\section*{Collision-induced $a\to X$ emission of O$_2$: comparing a solution rate with a vapour rate}

A first-order rate of collision-induced emission contains the molarity of the colliders and a refractive-index factor of the medium. Both have to be divided out before rates from two media are compared. The attempt on this page skips that division and is \textbf{wrong}: it overestimates the singlet--triplet mixing coefficient of a model O$_2$ molecule by a factor of $45.0$.

\subsection*{Model and readings}

The model molecule has a fixed bond length and two electrons in a pair of $\pi_g$ orbitals outside closed shells. This configuration gives the terms $X\,{}^3\Sigma_g^-$, $a\,{}^1\Delta_g$ and $b\,{}^1\Sigma_g^+$. With $\Omega$ the projection of the total electronic angular momentum on the bond, $X$ has $\Omega=0,\pm1$, $a$ has $\Omega=\pm2$ and $b$ has $\Omega=0$. We assume the round term values $\tilde\nu_{aX}=8000$~cm$^{-1}$ and $\tilde\nu_{bX}=13000$~cm$^{-1}$, counted from $X(\Omega=0)$ with the spin--orbit shifts included. The $b\to a$ band then lies at $\tilde\nu_{ba}=5000$~cm$^{-1}$. Both emission bands are treated as sharp lines.

An assumed spin--orbit matrix element $V=160$~cm$^{-1}$ mixes $b$ into $X(\Omega=0)$ with a coefficient $c$. A collider induces an electric dipole for $b\to a$, and $a\to X$ borrows from it through this mixing. Two results, both derived below, connect these quantities. The first is the Minaev relation for the two bands in one medium,
\begin{equation}
\frac{k_{aX}}{k_{ba}}=R,\qquad R\equiv\frac{c^2}{2}\left(\frac{\tilde\nu_{aX}}{\tilde\nu_{ba}}\right)^3 ,
\label{eq:minaev}
\end{equation}
and the second is
\begin{equation}
V=\tilde\nu_{bX}\,\frac{c}{1+c^2}.
\label{eq:V}
\end{equation}
Each $k$ is a first-order radiative rate per molecule in the emitting state. It denotes the collision-induced part, so it excludes radiationless quenching and the emission of the isolated molecule.

The solvent is a model of perfluorohexane, C$_6$F$_{14}$, with molecular mass $338$~amu, an assumed liquid density $\rho=1.7$~g\,cm$^{-3}$ and an assumed refractive index $n=1.25$ at both bands. Its vapour is taken as an ideal gas of refractive index 1. Both phases are at $T=300$~K, and O$_2$ is dilute in both, so the colliders are the solvent molecules. The three readings below are made up to fit the model, and every numerical result on this page belongs to the model.

\begin{center}
\begin{tabular}{llc}
\hline
Medium & Band & $k$ (s$^{-1}$)\\
\hline
liquid & $a\to X$ & $0.125$\\
vapour at $p_1=10$~kPa & $b\to a$ & $0.20$\\
vapour at $p_2=2$~kPa & $b\to a$ & $0.040$\\
\hline
\end{tabular}
\end{center}

The problem is to recover $c$ and $V$ from these readings.

\subsection*{The attempt (wrong)}

The wrong argument runs as follows. The right side of Eq.~\eqref{eq:minaev} contains no property of the collider or of the medium. Both rates are given in s$^{-1}$ and refer to the same collider. Therefore the liquid reading may be divided by the vapour reading at $p_1$:
\begin{equation}
R_{\mathrm{wrong}}=\frac{k_{aX}^{\mathrm{liq}}}{k_{ba}^{\mathrm{vap}}}=0.625.
\tag{W1}\label{eq:W1}
\end{equation}
Solving the definition of $R$ for the mixing coefficient gives
\begin{equation}
c_{\mathrm{wrong}}=\sqrt{2R_{\mathrm{wrong}}\left(\frac{\tilde\nu_{ba}}{\tilde\nu_{aX}}\right)^3}=0.552,
\tag{W2}\label{eq:W2}
\end{equation}
and Eq.~\eqref{eq:V} turns this into
\begin{equation}
V_{\mathrm{wrong}}=5500\ \mathrm{cm}^{-1}.
\tag{W3}\label{eq:W3}
\end{equation}
The attempt ends with the false conclusion that the liquid strengthens the spin--orbit coupling of O$_2$ by a factor of $34.4$.

\subsection*{The symptom}

A check of units does not expose the mistake, since the quotient in \eqref{eq:W1} is a pure number, as $R$ is. The second vapour reading does expose it. The same three lines, with the reading at $p_2$, give
\begin{equation}
R_{\mathrm{wrong}}=3.12,\qquad c_{\mathrm{wrong}}=1.24.
\end{equation}
The liquid sample is unchanged, yet the mixing coefficient assigned to it has grown by a factor of $2.24=\sqrt{p_1/p_2}$. The vapour rate is proportional to pressure, so $c_{\mathrm{wrong}}\propto p^{-1/2}$, which grows without bound as the reference cell is pumped out. A coefficient in the wavefunction of a dissolved molecule cannot depend on the pressure in a separate cell.

The second value also exceeds 1. The singlet weight of the lower $\Omega=0$ state is $c^2/(1+c^2)$, which would be $60$\,\%. That state would be more singlet than triplet, in contradiction to a model whose triplet lies below $b$.

\subsection*{The faulty line}

The fault is in \eqref{eq:W1}; lines \eqref{eq:W2} and \eqref{eq:W3} apply correct algebra to a wrong input. As shown next, each first-order rate is a product
\begin{equation}
k=\kappa\,C\,f(n),
\label{eq:factor}
\end{equation}
where $C$ is the molarity of the colliders, $f(n)$ is the refractive-index factor with $f(1)=1$, and $\kappa$ is a second-order coefficient belonging to the band and the O$_2$--collider pair. The product $Cf(n)$ is absent from Eq.~\eqref{eq:minaev} because it cancels between two bands in one medium. Line \eqref{eq:W1} takes its numerator from one medium and its denominator from another, where this cancellation does not occur.

\subsection*{The mended derivation}

\paragraph{Spin--orbit mixing.}
We restrict spin--orbit coupling to the six states of $X$, $a$ and $b$. It conserves $\Omega$, so the one pair it connects is the pair with $\Omega=0$. We take the colliders to be closed-shell molecules that change neither the energies nor this coupling. Let $|X^0\rangle$ and $|b^0\rangle$ be the unmixed $\Omega=0$ states, with $b^0$ higher by a wavenumber $\Delta>0$. Choose their phases so that the coupling is $-V$ with $V>0$. With $c_0$ the speed of light in vacuum, the Hamiltonian in this basis is
\begin{equation}
\frac{H}{hc_0}=\begin{pmatrix}0&-V\\-V&\Delta\end{pmatrix}.
\end{equation}
Its eigenstates are
\begin{equation}
|X,0\rangle=\frac{|X^0\rangle+c\,|b^0\rangle}{\sqrt{1+c^2}},\qquad
|b\rangle=\frac{|b^0\rangle-c\,|X^0\rangle}{\sqrt{1+c^2}},
\label{eq:states}
\end{equation}
where $c$ is the positive root of $Vc^2+\Delta c-V=0$. Hence $\Delta=V(1-c^2)/c$, and $\Delta>0$ requires $c<1$. The eigenvalues are $-Vc$ and $V/c$. Their difference is $\tilde\nu_{bX}$, which proves Eq.~\eqref{eq:V}. The root of that equation below 1 is
\begin{equation}
c=\frac{2V}{\tilde\nu_{bX}+\sqrt{\tilde\nu_{bX}^2-4V^2}}=0.0123.
\label{eq:c}
\end{equation}

\paragraph{The borrowed dipole.}
All six states of the isolated molecule are even under inversion, so the electric dipole operator $\mathbf d$ has no matrix elements between them. Neighbouring colliders remove the inversion centre and allow elements $\langle a_i|\mathbf d|b^0\rangle$, where $i=1,2$ labels the components of $a$. Since $\mathbf d$ does not act on spin, its elements between $a_i$ and the pure triplet states $X^0$ and $X(\Omega=\pm1)$ remain zero. Define $\boldsymbol\mu_i^{aX}=\langle a_i|\mathbf d|X,0\rangle$ and $\boldsymbol\mu_i^{ab}=\langle a_i|\mathbf d|b\rangle$. Equation~\eqref{eq:states} then gives
\begin{equation}
\boldsymbol\mu_i^{aX}=\frac{c\,\langle a_i|\mathbf d|b^0\rangle}{\sqrt{1+c^2}}=c\,\boldsymbol\mu_i^{ab}
\label{eq:borrow}
\end{equation}
for every arrangement of the colliders.

\paragraph{The refractive-index factor.}
We treat the emitter as a point dipole in an empty spherical cavity, small compared with the wavelength, inside a transparent, non-magnetic dielectric without dispersion. At angular frequency $\omega=2\pi c_0\tilde\nu$ the dielectric has $n^3\omega^2/(\pi^2c_0^3)$ modes per unit volume and unit $\omega$. The squared vacuum field of a mode, multiplied by the quantisation volume, is $\hbar\omega/(2\varepsilon_0n^2)$ in SI units.

A field $E$ in the dielectric becomes $LE$ in the cavity. For a cavity of radius $r_0$, write the potential as $-LEr\cos\theta$ inside and $-E(r-\beta r_0^3/r^2)\cos\theta$ outside. Continuity of the potential gives $L=1-\beta$, and continuity of the normal displacement gives $L=n^2(1+2\beta)$. Eliminating $\beta$ yields $L=3n^2/(2n^2+1)$.

Fermi's golden rule for weak coupling to the field, with a factor $1/3$ from the average over directions, gives the rate for a transition dipole $\boldsymbol\mu$:
\begin{equation}
k=\frac{2\pi}{\hbar^2}\,\frac{n^3\omega^2}{\pi^2c_0^3}\,\frac{\hbar\omega}{2\varepsilon_0n^2}\,\frac{L^2|\boldsymbol\mu|^2}{3}
=f(n)\,\frac{8\pi^2\tilde\nu^3}{3\varepsilon_0\hbar}\,|\boldsymbol\mu|^2 ,
\label{eq:golden}
\end{equation}
with
\begin{equation}
f(n)=nL^2=n\left(\frac{3n^2}{2n^2+1}\right)^2 .
\label{eq:f}
\end{equation}

\paragraph{The molarity.}
Let a collider with position and orientation $q$ contribute $\mathbf m_i(q)$ to $\boldsymbol\mu_i^{ab}$. We make three premises. The contributions add, and the cross terms between different colliders average to zero. The colliders rearrange fast compared with the emission, so the rate is an average over arrangements. The pair distribution $g(q)$, normalised to 1 at large distance, is the same around $a$ and $b$ and the same in vapour and liquid. With the number density $N_AC$, the mean squared dipole is then
\begin{equation}
\Big\langle\sum_{i=1}^{2}|\boldsymbol\mu_i^{ab}|^2\Big\rangle=N_AC\,S,\qquad
S=\int g(q)\sum_{i=1}^{2}|\mathbf m_i(q)|^2\,dq ,
\label{eq:S}
\end{equation}
where $dq$ denotes integration over position and averaging over orientation. The constant $S$ carries the identity of the collider.

\paragraph{The two rates.}
The rate of $b\to a$ is a sum over the two final components of $a$. The rate of $a\to X$ is an average over the same two components, which we take to be equally populated, and so it acquires a factor $1/2$. Equations~\eqref{eq:borrow}, \eqref{eq:golden} and \eqref{eq:S} give both rates in the form of Eq.~\eqref{eq:factor}, linear in $C$, with
\begin{equation}
\kappa_{ba}=\frac{8\pi^2N_AS}{3\varepsilon_0\hbar}\,\tilde\nu_{ba}^3,\qquad
\kappa_{aX}=\frac{c^2}{2}\,\frac{8\pi^2N_AS}{3\varepsilon_0\hbar}\,\tilde\nu_{aX}^3 .
\label{eq:kappa}
\end{equation}
In the quotient $S$ cancels, so $\kappa_{aX}/\kappa_{ba}=R$ for any collider that meets the premises. In one medium $Cf(n)$ cancels as well, which proves Eq.~\eqref{eq:minaev}. The coefficient of Eq.~\eqref{eq:c} gives $R=3.10 \times 10^{-4}$. For two media with the same collider, the line that replaces \eqref{eq:W1} is
\begin{equation}
R=\frac{k_{aX}^{\mathrm{liq}}\big/\big[C_{\mathrm{liq}}\,f(n)\big]}{k_{ba}^{\mathrm{vap}}\big/C_{\mathrm{vap}}}.
\label{eq:mended}
\end{equation}

\paragraph{The readings, reduced.}
With $m$ the molecular mass of the solvent, the molarities of the liquid and of the vapour at $p_1$ are
\begin{equation}
C_{\mathrm{liq}}=\frac{\rho}{N_Am}=5.03\ \mathrm{mol\,L^{-1}},\qquad
C_{\mathrm{vap}}=\frac{p_1}{N_Ak_BT}=0.00401\ \mathrm{mol\,L^{-1}}.
\end{equation}
Equation~\eqref{eq:f} gives $f(n)=1.61$ for the liquid. The second-order coefficients are therefore
\begin{equation}
\kappa_{aX}=0.0154\ \mathrm{L\,mol^{-1}\,s^{-1}},\qquad
\kappa_{ba}=49.9\ \mathrm{L\,mol^{-1}\,s^{-1}}.
\end{equation}
The reading at $p_2$ gives the same $\kappa_{ba}$, so the dependence on pressure has gone. Equation~\eqref{eq:mended} yields $R=3.09 \times 10^{-4}$, from which $c=0.0123$ and $V=160$~cm$^{-1}$. All three agree within one percent with the model values from which the readings were made up. The liquid reading is thus accounted for with the spin--orbit coupling unchanged.

\subsection*{Size of the error}

Dividing \eqref{eq:W1} by Eq.~\eqref{eq:mended} gives the error factor
\begin{equation}
\frac{R_{\mathrm{wrong}}}{R}=\frac{C_{\mathrm{liq}}}{C_{\mathrm{vap}}}\,f(n)=2030
\label{eq:error}
\end{equation}
for the vapour at $p_1$. The molarities contribute a factor of $1250$ and the refractive index a factor of $1.61$. Since $c\propto\sqrt R$, the mixing coefficient is too large by the square root of Eq.~\eqref{eq:error}, a factor of $45.0$. The table shows what each division repairs.

\begin{center}
\begin{tabular}{lcccc}
\hline
Rates divided by & Inferred $R$ & Error factor in $R$ & Inferred $c$ & Inferred $V$ (cm$^{-1}$)\\
\hline
nothing (wrong) & $0.625$ & $2030$ & $0.552$ & $5500$\\
$f(n)$ alone (wrong) & $0.387$ & $1250$ & $0.435$ & $4750$\\
$C$ alone (wrong) & $4.98 \times 10^{-4}$ & $1.61$ & $0.0156$ & $203$\\
$Cf(n)$ & $3.09 \times 10^{-4}$ & $1$ & $0.0123$ & $160$\\
\hline
\end{tabular}
\end{center}

The third row passes the pressure test, because division by $C$ removes the dependence on $p$, but its $c$ is still too large by $27$\,\%. A check that catches both omissions is to take both bands in the liquid, where Eq.~\eqref{eq:minaev} applies to the first-order rates directly. The model predicts $k_{ba}^{\mathrm{liq}}=\kappa_{ba}C_{\mathrm{liq}}f(n)=405$~s$^{-1}$, and this is the denominator that \eqref{eq:W1} needed in place of $0.20$~s$^{-1}$.

The plot below follows the inferred $c$ of each row of the table as the vapour pressure $p$ varies, with $k_{ba}^{\mathrm{vap}}=\kappa_{ba}C_{\mathrm{vap}}$ at $T=300$~K and the liquid reading held at $0.125$~s$^{-1}$. Without division by $C$, the coefficient grows as $p^{-1/2}$ when the pressure is lowered and crosses the model's bound $c=1$. Division by $C$ alone gives a flat line that is still too high, at $0.0156$, and only division by $Cf(n)$ recovers the model value $0.0123$.

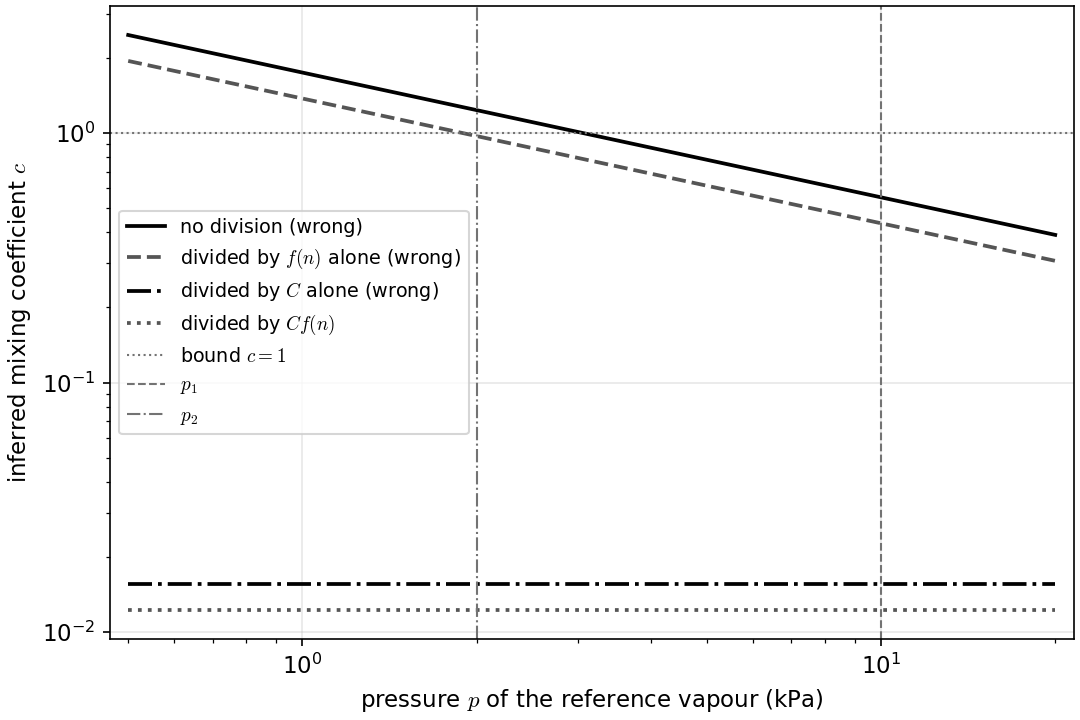

For two different solvents, labelled 1 and 2, the constants $S$ no longer cancel. Equations~\eqref{eq:factor} and \eqref{eq:kappa} give
\begin{equation}
\frac{k_{aX}^{(1)}}{k_{aX}^{(2)}}=\frac{C_1\,f(n_1)}{C_2\,f(n_2)}\,\frac{S_1}{S_2},\qquad
\frac{\kappa_{aX}^{(1)}}{\kappa_{ba}^{(2)}}=R\,\frac{S_1}{S_2}.
\end{equation}
After division by $Cf(n)$, one band in two solvents therefore measures the ratio $S_1/S_2$ of the colliders' strengths, and two bands with one collider measure $R$.